# Choosing strain to weaken a donor's hyperfine coupling

Suppose a shallow donor's contact hyperfine coupling must drop to 80% of its unstrained value, with the next valley-orbit level kept as far away as possible. The map comes from a six-valley effective-mass model of a donor under [001] strain. $C$ is the contact density relative to no strain, with the valley envelopes held fixed. $D_1$ couples perpendicular valleys and $D_2$ opposite ones.

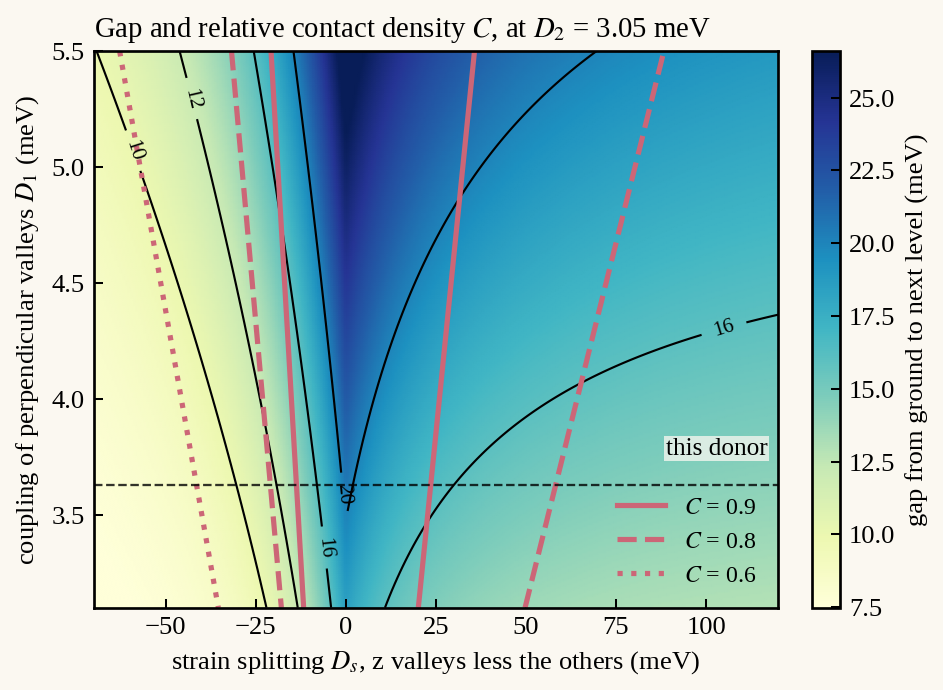

1. **The target is met twice.** The black dashed donor line crosses the $C=0.8$ curve on both sides of zero, because either sign of strain makes the valley amplitudes unequal.

2. **The right crossing keeps the larger gap.** It is about 15 meV there, while the left crossing lies between the 10 and 12 meV contours. Strong negative splitting leaves two valleys, whose even and odd combinations differ by $2D_2 = 6.1$ meV. Strong positive splitting leaves four, and the limit is $2D_1+2D_2 \approx 13.4$ meV.

3. **The right side also tolerates strain errors better.** Along the donor line, going from $C=0.9$ to $0.8$ takes about 35 meV of splitting on the right but only about 7 meV on the left. The average sensitivity is therefore some five times lower.

4. **The dotted curve appears only on the left.** Four equally occupied valleys still give $C=2/3$, so no positive splitting reaches 0.6.

5. **The salmon curves are straight.** The amplitudes depend only on $D_s/D_1$, so the setting scales with $D_1$. Multiply the splitting at the right-hand $C=0.8$ crossing by $5.5/3.63 \approx 1.5$, and you arrive where that line leaves the top edge.

**Choice:** for $C=0.8$, set $D_s$ at the right-hand crossing, if the device can supply nearly three times the splitting needed on the left. If it can't, use the left crossing and control the strain more tightly. For $C=0.6$, only negative splitting will do, at a gap below 10 meV for this donor.

Run time: a run of the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
